# Single-beam writing rate: the fourteen-thirds law and a wrongly held variable

A round electron beam exposes a pattern one pixel at a time. Opening the aperture admits more current, but it also enlarges the spherical aberration disc. We want the largest area that can be exposed per second at a specified spot diameter $d$. The first attempt below is **wrong**, because it optimises the aperture angle at fixed source image size.

## Model and conventions

Let $a$ be the convergence semi-angle at the wafer, in radians, small enough for the solid angle to be taken as $\pi a^2$. The source has uniform brightness $B$, defined as current per area per solid angle at the landing energy. Its geometrical image has diameter $d_g$, so the beam current is

$$I=B\,\frac{\pi d_g^2}{4}\,\pi a^2=\frac{\pi^2}{4}Ba^2d_g^2. \tag{1}$$

The demagnification and the aperture set $d_g$ and $a$ independently, while $B$ and the spherical aberration coefficient $C_s$ stay constant. The aberration disc has diameter $d_s$ and is added to the image in quadrature:

$$d_s=\frac12C_sa^3,\qquad d^2=d_g^2+d_s^2. \tag{2}$$

The model contains no other blur: chromatic aberration, diffraction, Coulomb interactions and scattering in the resist are left out.

Each pixel has area $d^2$ and requires $N$ electrons, each carrying a charge of magnitude $e$. Pixels follow one another with no dead time. The dwell time is then $\tau=Ne/I$, and the exposed area per unit time is

$$\dot A=\frac{d^2}{\tau}=\frac{Id^2}{Ne}. \tag{3}$$

## The wrong attempt

**Step 1.** Define the mean current density in the spot as $J=4I/(\pi d^2)$. Equation (3) becomes $\dot A=\pi Jd^4/(4Ne)$, so for a specified spot the highest current density gives the highest rate.

**Step 2.** Insert (1) and (2):

$$J=\frac{\pi Ba^2d_g^2}{d_g^2+C_s^2a^6/4}. \tag{4}$$

**Step 3 (wrong).** Find the best aperture by setting the derivative of (4) to zero, treating $d_g$ as a constant:

$$\left(\frac{\partial J}{\partial a}\right)_{d_g}=\frac{2\pi Ba\,d_g^2\,(d_g^2-2d_s^2)}{(d_g^2+d_s^2)^2}=0. \tag{5}$$

This gives $d_g^2=2d_s^2$.

**Step 4.** Impose the specified spot size. By (2), $d_s^2=d^2/3$ and $d_g^2=2d^2/3$, and the angle is

$$a_{\mathrm w}=\left(\frac43\right)^{1/6}\left(\frac{d}{C_s}\right)^{1/3}. \tag{6}$$

**Step 5.** Substitute in (1) and (3) to obtain the supposed maximum:

$$\dot A_{\mathrm w}=\frac{\pi^2}{6}\left(\frac43\right)^{1/3}\frac{B\,d^{14/3}}{Ne\,C_s^{2/3}}\qquad\text{(wrong as a maximum)}. \tag{7}$$

## The symptom

Checking the dimensions or the exponent will not expose the mistake. Give the aberration any fixed share $x=d_s^2/d^2$ of the squared diameter, with $0<x<1$. Equations (1) to (3) then yield

$$\dot A=\frac{\pi^2}{4}(4x)^{1/3}(1-x)\,\frac{B\,d^{14/3}}{Ne\,C_s^{2/3}}. \tag{8}$$

Every such share produces the same power law, so the test has to address the prefactor.

At a true maximum, a small adjustment that preserves the spot size leaves the current unchanged to first order. To make that adjustment, change $a$ and reset the image so that $d_g^2=d^2-d_s^2$. Since $d_s^2$ is proportional to $a^6$, equation (1) gives

$$\left(\frac{\partial\ln I}{\partial\ln a}\right)_d=2-\frac{6d_s^2}{d_g^2}. \tag{9}$$

At the setting found in Step 3, this slope is $2-3=-1$. Closing the aperture slightly therefore raises the current in a spot of the same size. For example, reduce the angle by 3% from $a_{\mathrm w}$ and enlarge the image to restore $d$. The current and the writing rate both rise by 1.9%. **An allowed setting beats the claimed maximum.**

A second warning comes from applying Step 3 to the current itself. At fixed $d_g$, equation (1) grows as $a^2$ and has no stationary point at positive $a$. Yet at a specified $d$, the quantities $I$, $J$ and $\dot A$ are proportional to one another and must peak at the same angle. A procedure that finds a peak for one and none for another is not holding $d$ fixed.

## The faulty line

The fault is equation (5). The derivative is calculated correctly, but it is the wrong derivative to set to zero. Step 1 replaced the rate by the current density on the condition that $d$ stays fixed. Step 3 abandons that condition and compares spots of different diameters. Restoring $d$ in Step 4 rescales the chosen setting without correcting its share $x$.

The chain rule shows what was added:

$$\left(\frac{\partial\ln J}{\partial\ln a}\right)_{d_g}=\left(\frac{\partial\ln J}{\partial\ln a}\right)_{d}+\left(\frac{\partial\ln J}{\partial\ln d}\right)_{a}\left(\frac{\partial\ln d}{\partial\ln a}\right)_{d_g}. \tag{10}$$

The first term on the right equals the slope (9). From $J=\pi Ba^2(1-d_s^2/d^2)$, the first factor of the second term is $2d_s^2/d_g^2$. From (2), the second factor is $3d_s^2/d^2$.

At the wrong setting both factors equal 1, and (10) reads $0=-1+1$. The derivative vanishes because a loss at constant spot size is cancelled by a gain from letting the spot grow. The specification forbids that growth.

## The mended derivation

Apply the constraint before differentiating. Eliminating $d_g$ between (1) and (2) gives

$$I=\frac{\pi^2}{4}B\left(a^2d^2-\frac{C_s^2a^8}{4}\right),\qquad 0<a<\left(\frac{2d}{C_s}\right)^{1/3}. \tag{11}$$

The current tends to zero at both ends of this interval. At the lower end the aperture is closed, and at the upper end the aberration disc takes up the whole spot. The derivative is

$$\left(\frac{\partial I}{\partial a}\right)_d=\frac{\pi^2}{2}Ba\left(d^2-C_s^2a^6\right). \tag{12}$$

It changes sign once in the interval, from positive to negative, so the global maximum lies at

$$a_{\mathrm{opt}}=\left(\frac{d}{C_s}\right)^{1/3},\qquad d_s=\frac d2,\qquad d_g=\frac{\sqrt3}{2}\,d. \tag{13}$$

The correct share is $x=1/4$, where the wrong attempt found $1/3$. Equation (1) now gives

$$I_{\max}=\frac{3\pi^2}{16}\,\frac{B\,d^{8/3}}{C_s^{2/3}}, \tag{14}$$

and (3) gives the maximum exposed area rate under the stated premises:

$$\boxed{\dot A_{\max}=\frac{3\pi^2}{16}\,\frac{B\,d^{14/3}}{Ne\,C_s^{2/3}}} \tag{15}$$

The exponent has three sources. The pixel area supplies $d^2$, the source image area supplies another $d^2$, and the optimum solid angle supplies $d^{2/3}$. Halving the spot at fixed $N$ therefore divides the rate by 25.4. If the charge dose $Ne/d^2$ is held fixed instead, the rate follows the current (14), and halving the spot divides it by 6.35.

## Size of the error in a low-energy column

Take a model 5 keV column with a short-focus lens. Assume $C_s$ = 2 mm and $B$ = 10⁷ A/(cm² sr); the beam energy enters the model through these two values. Specify a spot of 20 nm and assume that each pixel requires 1000 electrons, which corresponds to a dose of 4.01 × 10⁻⁵ C/cm².

| Quantity | Wrong optimisation | Mended optimisation |
|---|---|---|
| Prefactor of the rate | 1.810 | 1.851 |
| Semi-angle (rad) | 0.0226 | 0.0215 |
| Aberration disc (nm) | 11.5 | 10 |
| Source image (nm) | 16.3 | 17.3 |
| Total spot (nm) | 20 | 20 |
| Current (nA) | 33.6 | 34.4 |
| Dwell time (ns) | 4.77 | 4.66 |
| Area rate (mm²/s) | 0.0839 | 0.0858 |
| Time to expose 1 cm² (s) | 1192 | 1166 |

The slip makes the angle 4.9% too large and the aberration disc 15% too large. To meet the spot specification, the source image has to be 5.7% smaller than its optimum. Dividing (7) by (15) gives

$$\frac{\dot A_{\mathrm w}}{\dot A_{\max}}=\frac89\left(\frac43\right)^{1/3}. \tag{16}$$

The attainable rate is thus underestimated by 2.2%, independently of $B$, $C_s$, $N$ and $d$. In the model column, the wrong setting adds 26 s to the exposure of 1 cm².

The relative error in the rate is smaller than that in the angle because the maximum is stationary. With $u=a/a_{\mathrm{opt}}=1+\delta$, equations (3) and (11) give

$$\frac{\dot A}{\dot A_{\max}}=\frac{4u^2-u^8}{3}=1-8\delta^2+O(\delta^3). \tag{17}$$

An error in the angle therefore reaches the rate in second order, whereas it reaches the slope (9) in first order. That slope is $0$ at the true optimum and $-1$ at the wrong one.

The peak of the current density $J$ at fixed image size, $d_g$ = 16.3 nm, lies at $a_{\mathrm w}$, where the curve for a fixed spot, $d$ = 20 nm, is already falling. Both curves are plotted against the semi-angle for the model column, with $C_s$ = 2 mm and $B$ = 10⁷ A/(cm² sr). Only the fixed-spot curve, which peaks at $a_{\mathrm{opt}}$, is proportional to the writing rate at the specified $d$; the other lies above it beyond $a_{\mathrm w}$ because its spot has outgrown the specification.

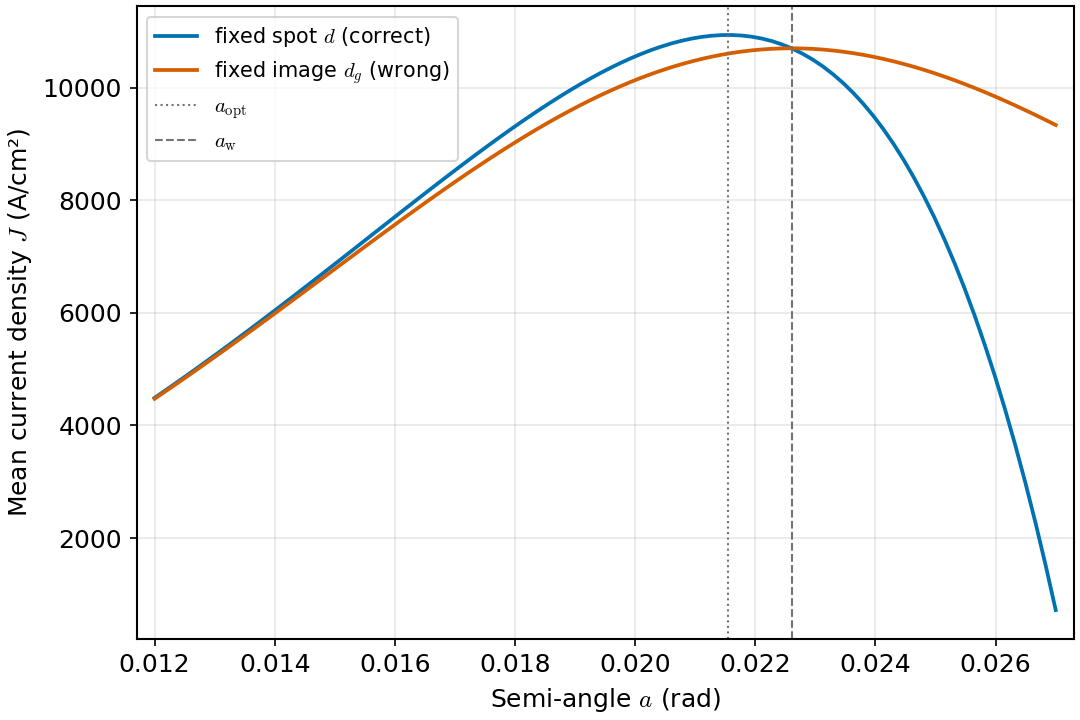

